# Hyperdynamics of an ad-dimer: response of the boost and the branching ratio

## Question

A model of a Si ad-dimer on Si(001) at $T=$ 500 K treats the dimer as a classical particle of mass $m=$ 56 amu in a periodic array of cells $|x|\le a/2$, $|y|\le b/2$, with $x$ along the dimer rows. In each cell

$$V=E_x(2x/a)^2+E_y(2y/b)^2 .$$

The parameters $a=$ 0.4 nm, $b=$ 0.8 nm, $E_x=$ 0.7 eV and $E_y=$ 0.9 eV are assumed, so all results are the model's. The cell edges are the dividing surfaces. A bias $\Delta V=\max(W-V,0)$ fills the well to an assumed level $W=$ 0.5 eV. Use transition-state theory: the cell is in canonical equilibrium, and each outward crossing counts as a hop.

Derive the boost $B$, the physical clock and the branching ratio $\rho=k_y/k_x$. Then predict the sign and size of the effect of each separate change:

- (a) $W$ is raised to 0.6 eV.
- (b) $T$ is raised to 600 K.
- (c) $E_y$ is raised to an assumed 1.0 eV.
- (d) $m$ is raised to 60 amu.
- (e) $W$ is raised to 0.8 eV.

## Solution

### Boost and clock

With $\beta=1/k_BT$, the rate through edge $S_j$ is the mean outward velocity times the probability density on that edge:

$$k_j=\frac{1}{\sqrt{2\pi\beta m}}\,\frac{\int_{S_j}e^{-\beta V}dS}{Z},\qquad Z=\int_{\rm cell}e^{-\beta V}dx\,dy .$$

The bias replaces $V$ by $V+\Delta V$ and $Z$ by $Z_b$. If $\Delta V\ge0$ and $\Delta V=0$ on every edge, the edge integrals are unchanged, so

$$\frac{k_j^b}{k_j}=\frac{Z}{Z_b}=\frac{\int e^{\beta\Delta V}e^{-\beta(V+\Delta V)}dx\,dy}{Z_b}=\langle e^{\beta\Delta V}\rangle_b\equiv B\ge1 .$$

Since $B$ does not depend on $j$, the bias preserves all branching ratios.

Let a trajectory of duration $t_b$, with time step $\Delta t$, sample the biased ensemble. For a long run,

$$t=\sum_i\Delta t\,e^{\beta\Delta V_i}\to Bt_b .$$

The run contains on average $k_j^bt_b=k_jt$ hops of type $j$, so $t$ is the physical time. The mean residence time $\tau=1/[2(k_x+k_y)]$ costs a simulated time $\tau_b=\tau/B$.

### The model well

The Gaussian integrals give

$$Z=Ck_BT\,\eta,\qquad C=\frac{\pi ab}{4\sqrt{E_xE_y}},\qquad \eta=\operatorname{erf}\sqrt{\beta E_x}\;\operatorname{erf}\sqrt{\beta E_y},$$

$$k_x=\frac{\sqrt{2E_x/m}}{\pi a}\,\frac{e^{-\beta E_x}}{\operatorname{erf}\sqrt{\beta E_x}},$$

and $k_y$ follows on replacing $a,E_x$ by $b,E_y$. Hence

$$\rho=\frac ab\sqrt{\frac{E_y}{E_x}}\;e^{-\beta(E_y-E_x)}\,\frac{\operatorname{erf}\sqrt{\beta E_x}}{\operatorname{erf}\sqrt{\beta E_y}} .$$

For $W\le E_x<E_y$ the bias vanishes on the edges, and the region $V<E$ is an ellipse of area $CE$ for each $E\le W$. Filling replaces its contribution $C\int_0^We^{-\beta E}dE$ by $CWe^{-\beta W}$. With $f=\beta W$,

$$B=\frac{\eta}{\eta-1+(1+f)e^{-f}} .$$

At the baseline $f=$ 11.6, $1-\eta=$ 1.2 × 10⁻⁸ and $B=$ 8700.

### (a) Higher fill level

Raising $W$ lowers the Boltzmann weight of the filled region and leaves the edges alone. Thus $B$ rises, while $\rho$ and $\tau$ stay fixed. Differentiating $Z_b$ gives

$$\frac{\partial\ln B}{\partial W}=\beta P,\qquad P=\frac{B}{\eta}fe^{-f},$$

where $P$, the biased probability of the filled region, is 0.921 at the baseline. Because $P<1$, the gain for a rise $\delta W$ is less than $e^{\beta\,\delta W}=$ 10.2. The formula for $B$ gives a factor of 8.61.

### (b) Higher temperature

From $B=Z/Z_b$,

$$\frac{\partial\ln B}{\partial\beta}=\langle V+\Delta V\rangle_b-\langle V\rangle .$$

The first average is at least $W$. The second is $k_BT-\partial\ln\eta/\partial\beta<k_BT$, because $\eta$ grows with $\beta$. Since $W>k_BT$ throughout this change, heating lowers $B$. It falls by a factor of 5.86.

The total hop rate rises by the larger factor 15.1, so $\tau_b$ still shortens. Heating also increases $e^{-\beta(E_y-E_x)}$, and $\rho$ rises by a factor of 2.17, with or without the bias.

### (c) Higher barrier across the rows

Stiffening the well reduces $C$, which cancels from $Z/Z_b$. It also raises $\eta$, which lowers $B$, but by a fraction of just 8.1 × 10⁻⁷.

The branching ratio falls, since its exponential factor outweighs $\sqrt{E_y}$ for $E_y>k_BT/2$. It is multiplied by 0.103. Cross-row hops therefore become rarer in the biased run by the same factor as in the unbiased one.

### (d) Heavier dimer

The mass appears in neither $Z$ nor $Z_b$, so $B$ is unchanged. Every rate scales as $m^{-1/2}$, so $\rho$ is unchanged, while $\tau$ and $\tau_b$ both grow by 3.5 %.

| Case | $B$ | $\rho$ | $\tau$ (ns) | $\tau_b$ (ns) |
|---|---|---|---|---|
| baseline | 8700 | 0.00547 | 4570 | 0.526 |
| (a) | 7.49 × 10⁴ | 0.00547 | 4570 | 0.0611 |
| (b) | 1490 | 0.0118 | 303 | 0.204 |
| (c) | 8700 | 5.66 × 10⁻⁴ | 4600 | 0.529 |
| (d) | 8700 | 0.00547 | 4730 | 0.544 |

### (e) Filling above the lower barrier

Now $E_x<W<E_y$, so the bias is positive on part of the edges $x=\pm a/2$ and zero on $y=\pm b/2$. The along-row edge integral shrinks by a factor $g<1$, and the run must overstate $\rho$.

Put $d=\beta(W-E_x)$ and $s=2y\sqrt{\beta E_y}/b$. On the affected edges the weight $e^{-s^2}$ becomes $e^{-d}$ for $s^2<d$, which gives

$$g=1-\frac{\operatorname{erf}\sqrt d-2\sqrt{d/\pi}\,e^{-d}}{\operatorname{erf}\sqrt{\beta E_y}} .$$

The clock still advances by $Z/Z_b$ per unit simulated time, so the inferred rates are $gk_x$ and $k_y$. Here $g=$ 0.200: the branching ratio is too large by a factor of 5.00, and the inferred residence time is 2.24 × 10⁴ ns instead of 4570 ns.

The shrinking of the edge integral turns the branching ratio of the biased run into $\rho/g$, plotted against $W$ for the baseline, for $T=$ 600 K and for $E_y=$ 1.0 eV, with the other parameters at their baseline values. Up to $W=E_x=$ 0.7 eV, $g=1$ and each curve stays at its true $\rho$, which heating raises and the higher barrier lowers. Beyond that level the bias reaches the edges $x=\pm a/2$, and all three runs overstate $\rho$ by a factor that grows rapidly with $W$.

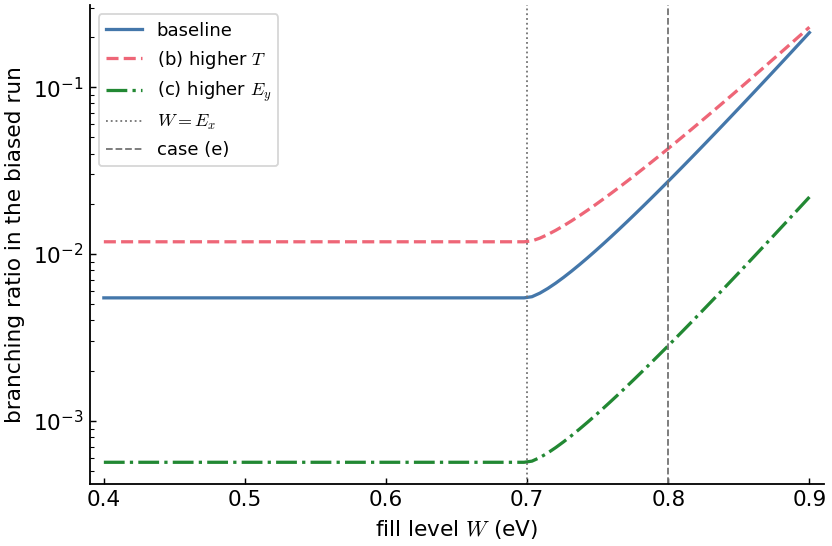

